TRENCH SIDEWALL DOSE UNDER CONTINUOUS WAFER ROTATION

Premises and conventions

– A trench runs without end along y. Its vertical walls stand at x = 0 and x = w. Depth z is counted downward from the plane of the opening, z = 0.
– The beam is parallel and has constant flux. Its tilt q is measured from the wafer normal, 0 < q < π/2.
– The wafer turns about its normal at constant angular speed, for a whole number of turns.
– Q is the beam-normal dose: ions per area perpendicular to the beam, summed over the whole implant.
– Ions fly straight and stay where they first strike. Ions reflected from walls or bottom, and sputtering, are left out.
– Wall dose D means ions per area of wall.
– Azimuth φ is measured in the wafer frame. At φ = 0 the horizontal part of the beam points along +x, squarely at the wall x = w.

PROBLEM 1. Dose from one azimuth

What does the wall x = w receive, without any shadow, while the azimuth passes through dφ? What does the flat wafer surface receive?

Solution.
Beam direction in the wafer frame:
b = (sin q cos φ, sin q sin φ, cos q).

Constant flux and constant speed spread Q evenly over φ, so the interval dφ carries the beam-normal dose Q dφ/(2π).

A surface whose unit normal n points into the solid receives this dose times b·n, if b·n > 0. If b·n < 0, the beam travels away from that surface and it receives nothing.

Wall x = w: n = (1, 0, 0), so
dD = (Q/2π) sin q cos φ dφ, for −π/2 < φ < π/2.

Wafer surface: n = (0, 0, 1), so each azimuth gives (Q/2π) cos q dφ. The full turn gives the surface dose
Q_s = Q cos q.

PROBLEM 2. The unshadowed wall

Sum the wall dose over a full turn. Express it also through the surface dose Q_s.

Solution.
Only the half turn that faces the wall contributes:
P = (Q sin q/2π) ∫ cos φ dφ, from −π/2 to π/2.
The integral equals 2. Hence

P = Q sin q/π.

With Q = Q_s/cos q this becomes P = Q_s tan q/π. The two forms differ by the factor cos q, so a dose value needs its reference plane stated.

The wall x = 0 sees the same beam half a turn later. Both walls receive P.

PROBLEM 3. The shadow of the opposite rim

Which azimuths reach the wall x = w at depth z? Down to which depth do all of the facing azimuths arrive?

Solution.
Trace the ion back from (w, z) to the plane z = 0. While it descends by z, it moves along x by
s = z tan q cos φ.

It crossed the opening plane at x = w − s. It entered through the opening if w − s ≥ 0, that is, if
cos φ ≤ w/(z tan q).

The motion along y sets no condition, because the trench has no ends.

Define the corner depth
z_c = w/tan q.

For z ≤ z_c the right side is at least 1, and every facing azimuth arrives. The wall dose there is the plateau P.

For z > z_c the condition reads cos φ ≤ c, with c = z_c/z < 1. The azimuths |φ| < arccos c are blocked. These are the ones that point most squarely at the wall.

PROBLEM 4. Dose below the corner depth

Find D(z) for z > z_c, and its slope just below z_c.

Solution.
Two equal azimuth intervals remain, arccos c < |φ| < π/2:
D = (Q sin q/2π) · 2 ∫ cos φ dφ, from arccos c to π/2.

The integral is 1 − sin(arccos c) = 1 − √(1 − c²). Therefore

D(z) = (Q sin q/π) [1 − √(1 − (w/(z tan q))²)], z > w/tan q.

At z = z_c the root vanishes and D = P, so the dose is continuous there.

Slope:
dD/dz = −P z_c² / [z³ √(1 − z_c²/z²)].
As z approaches z_c from below the corner, the root in the denominator tends to zero and the slope tends to −∞. The plateau ends in a vertical tangent.

PROBLEM 5. The deep tail

Find the leading form of D for z ≫ z_c, and bound its error at every z ≥ z_c.

Solution.
Multiply and divide the bracket by 1 + √(1 − c²):
1 − √(1 − c²) = c²/[1 + √(1 − c²)].

As c → 0 the denominator tends to 2. The leading form is
D_tail = P c²/2 = Q w² cos² q/(2π z² sin q).

It falls as 1/z². The ratio of the full dose to this form is
D/D_tail = 2/[1 + √(1 − c²)].

The ratio lies between 1 and 2. It equals 2 at the corner and tends to 1 far down. The tail form thus never overstates the dose.

PROBLEM 6. Ion balance in a trench of depth H

Count the ions on both walls. Show that the rest reach the bottom.

Solution.
Write h = H/z_c and u = z/z_c. Per unit length of trench, one wall collects
N = ∫ D dz, from 0 to H = P z_c F(h).

For h ≤ 1 the whole wall is on the plateau: F = h.

For h ≥ 1 add the shadowed part:
F = 1 + ∫ [1 − √(1 − 1/u²)] du, from 1 to h.
An antiderivative of the integrand is u − √(u² − 1) + arccos(1/u), which equals 1 at u = 1. Hence
F = h − √(h² − 1) + arccos(1/h).

Per unit length, the opening admits Q w cos q ions. Since P z_c = Q w cos q/π, the two walls together collect the fraction 2F/π.

Now count the bottom separately. At azimuth φ the beam shifts sideways by H tan q |cos φ| = h w |cos φ| on its way down. The part of the opening whose ions reach the bottom is 1 − h |cos φ| where this is positive, and zero otherwise. Its average over φ is the bottom fraction B.

The walls take the complement, min(1, h |cos φ|). For h ≥ 1 its average is
(2/π) [arccos(1/h) + h ∫ cos φ dφ], with the integral from arccos(1/h) to π/2.
The integral is 1 − √(1 − 1/h²), so the average equals 2F/π. The balance closes:

B = 1 − 2F/π.

For h ≤ 1 the same average gives 2h/π, again equal to 2F/π.

As h → ∞, F → π/2 and B → 0. The walls of an endlessly deep trench collect every ion that enters, which fixes the prefactor 1/π independently of Problem 2.

The bottom fraction falls in a straight line up to h = 1, then ever more slowly toward zero. It is plotted against the depth ratio h = H/z_c together with the fraction collected by both walls; in this variable the curves hold for every tilt and trench width. At h = 1, where the corner depth meets the trench bottom, the walls already take 0.637 of the entering ions.

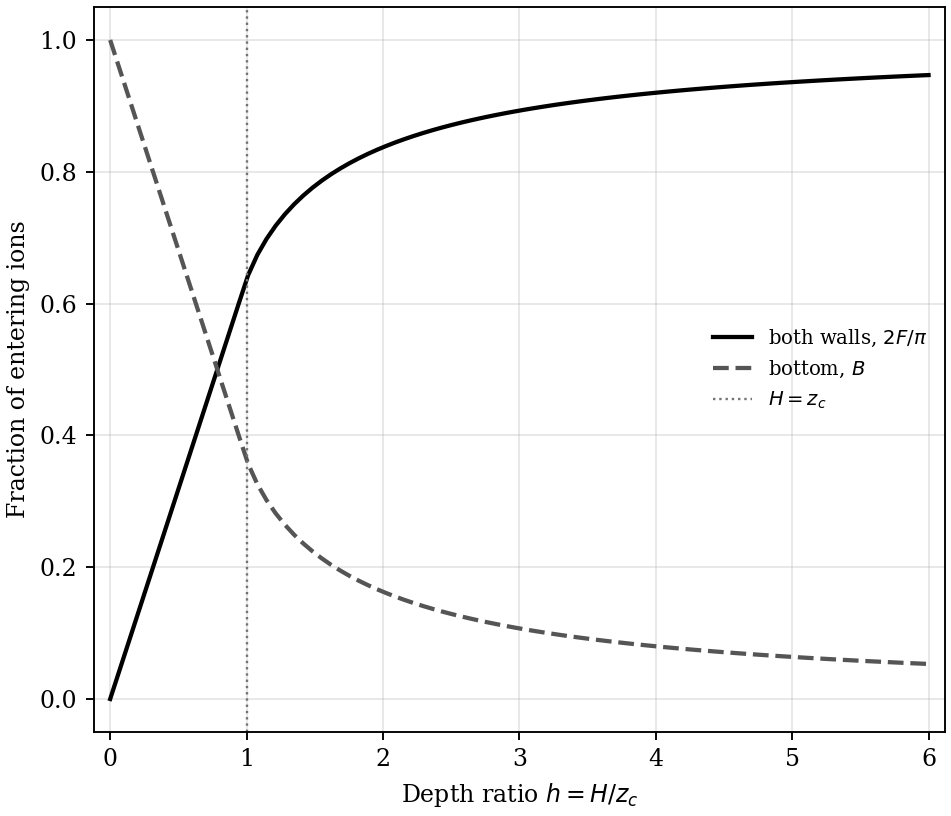

PROBLEM 7. The best tilt for a chosen depth

Q and w are fixed. Which tilt gives the largest wall dose at depth z?

Solution.
If tan q ≤ w/z, the point lies on the plateau and D = Q sin q/π. This rises with q.

If tan q > w/z, the point is shadowed. From Problem 5,
D = (Q w²/π z²) · (cos² q/sin q) / [1 + √(1 − c²)], c = w/(z tan q).
As q grows, cos² q/sin q falls. At the same time c falls, so the denominator rises. D therefore falls with q.

The maximum sits where the two ranges meet:

tan q_m = w/z, D_m = Q w/(π √(w² + z²)).

With z = H, this tilt places the corner depth at the trench bottom. The wall dose is then uniform over the full depth.

PROBLEM 8. Arsenic into a DRAM capacitor trench in silicon

Model the capacitor trench as a long trench with w = 120 nm and H = 3000 nm, with no mask above the silicon. Arsenic arrives with beam-normal dose Q = 2 × 10¹⁵ cm⁻² at tilt 7°.
(a) Find the wall dose along the depth.
(b) Find the share of ions that reach the bottom.
(c) Choose the tilt for the largest dose at the lower end of the wall.
(d) Find the Q that then gives a wall dose of 10¹⁴ cm⁻².

Solution.
(a) Corner depth: z_c = w/tan q = 977 nm.
Plateau: P = Q sin q/π = 7.76 × 10¹³ cm⁻².

Wall dose at four depths:
z = 500 nm: D = 7.76 × 10¹³ cm⁻² (plateau)
z = 1000 nm: D = 6.12 × 10¹³ cm⁻²
z = 1500 nm: D = 1.87 × 10¹³ cm⁻²
z = 3000 nm: D = 4.23 × 10¹² cm⁻²

The lower end receives the fraction 0.0546 of the plateau dose. There the full dose is 1.028 times the 1/z² form.

(b) The depth ratio is h = H/z_c = 3.07, which gives F = 1.41. The walls collect the fraction 2F/π = 0.895 of the entering ions, and the bottom receives B = 0.105.

(c) The best tilt for z = H is
q_m = arctan(w/H) = 2.29°.
The wall then receives D_m = 2.54 × 10¹³ cm⁻² from top to bottom. At the lower end this is 6.01 times the dose found at 7°. At the top it is 0.328 times the former plateau. The smaller tilt trades dose near the opening for dose at depth.

Here h = 1 and F = 1, so the bottom fraction is 1 − 2/π = 0.363.

(d) Invert D_m for the beam-normal dose:
Q = π D_m √(w² + H²)/w.
For D_m = 10¹⁴ cm⁻² this gives Q = 7.86 × 10¹⁵ cm⁻². The corresponding dose on the flat wafer surface is Q cos q_m = 7.85 × 10¹⁵ cm⁻².

At a tilt of 7°, the same dose at the lower end would need Q = 4.73 × 10¹⁶ cm⁻².

RESULT

For beam-normal dose Q and tilt q, with the premises stated at the start:

D(z) = Q sin q/π, for 0 < z ≤ w/tan q;
D(z) = (Q sin q/π) [1 − √(1 − (w/(z tan q))²)], for z > w/tan q;
D(z) → Q w² cos² q/(2π z² sin q), for z ≫ w/tan q.